# Counting siblings in a square

Fresh result from the resist model. Photons are absorbed at random places in a film under uniform exposure. Each causes between zero and five reactions, 2.5 on average with the yields I assumed, and every reaction lands at its own Gaussian distance from the absorption site, with spread $\sigma$ along each axis. I count the reactions in a square of side $a$, seen from above, and divide the variance of the count by its mean. Unrelated reactions would give 1.

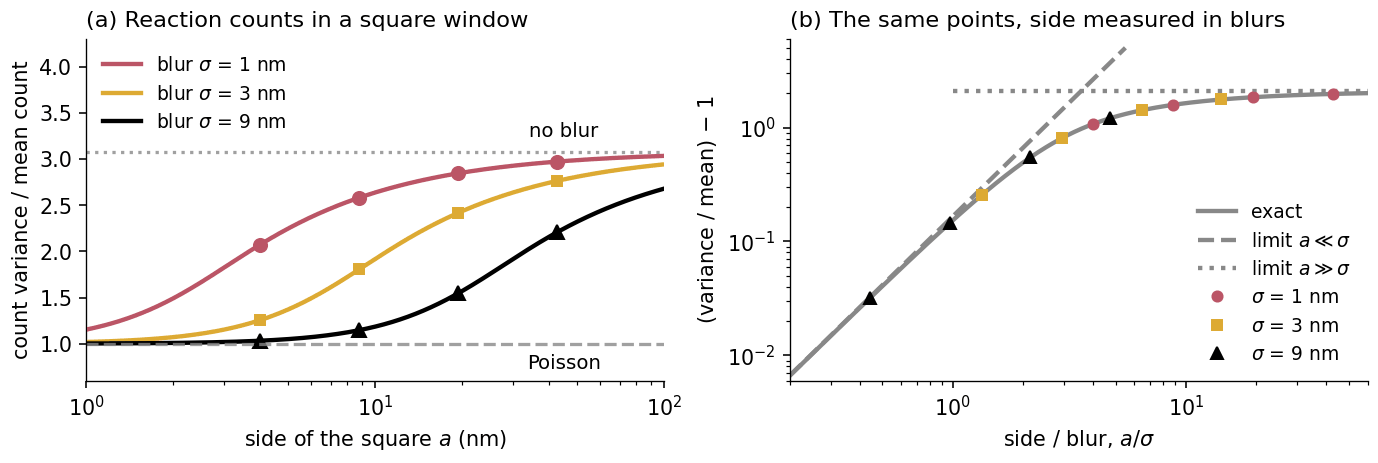

Follow the height 2.0 across panel (a). The salmon curve gets there a little before 4 nm, the yellow one at about 11 nm, and the black one needs roughly three times as much again. The blur also triples at each step. So the curves are one curve, slid sideways, and panel (b) confirms it: with the side measured in blurs, all twelve markers fall on a single line.

Why should only $a/\sigma$ matter? My guess is that the excess over 1 counts siblings. Stand on a reaction inside the square and ask how many others *from the same photon* are in there too. Reactions from other photons are independent of mine, so they add nothing to the excess.

First, how many siblings does a reaction have anywhere? Not $2.5-1=1.5$. Picking a reaction favours the photons that made many, so the average is

$$s=\frac{\langle m(m-1)\rangle}{\langle m\rangle}=\frac{5.20}{2.50}=2.08,$$

where $m$ is the number of reactions from one photon and the brackets average over photons. A huge square catches nearly all of them. That is the dotted ceiling in (b).

Now a tiny square. Two siblings were displaced independently, so their separation has variance $2\sigma^2$ along each axis, and its probability density near zero is $1/(4\pi\sigma^2)$. Multiply by the area of the square:

$$\frac{\text{variance}}{\text{mean}}-1\approx s\,\frac{a^2}{4\pi\sigma^2}\qquad(a\ll\sigma).$$

Quick test with $a=4$ nm and $\sigma=9$ nm:

$$2.08\times\frac{16}{4\pi\times81}=0.033.$$

That case is the lowest triangle in (b), and it sits where the sum puts it. The square of $a$ is there too: the dashed line climbs two decades for each decade across.

The two limits meet where $a^2=4\pi\sigma^2$, at $a\approx3.5\sigma$. Directly below that crossing the solid curve has reached slightly less than half of the ceiling, so neither limit is usable there. Further right the approach is slow, because a reaction near an edge keeps losing siblings across it. Check the salmon marker near $a/\sigma=20$: it is still about a tenth short.

One thing is missing from all this: the dose. More photons raise the mean and the variance together, and a reaction has no more siblings than before. This holds as long as reactions don't compete for sites. Once a site can be used up, the dose comes back in. The siblings must also scatter independently; if they share part of their journey, only the unshared part of the blur separates them.

So the solid curve in (b) serves other squares, blurs and yields too. The ratio $a/\sigma$ says where along it to read, and $s$ moves the whole curve up or down. Let me use both on a case that isn't drawn: a 20 nm square, a 5 nm blur, and a material in which every photon causes exactly two reactions.

- **Find the place:** $a/\sigma=4$. The leftmost salmon circle in (b) has this ratio, and its height is about 1.1.
- **Move down:** each reaction now has exactly one sibling, so $s=1$ and I divide that height by 2.08.
- **Add the 1 back:** variance over mean comes out at about 1.5.

For this material no square, however large, can exceed 2. And if every photon caused exactly one reaction, $s$ would be zero and the count would be Poisson at every size, whatever the blur.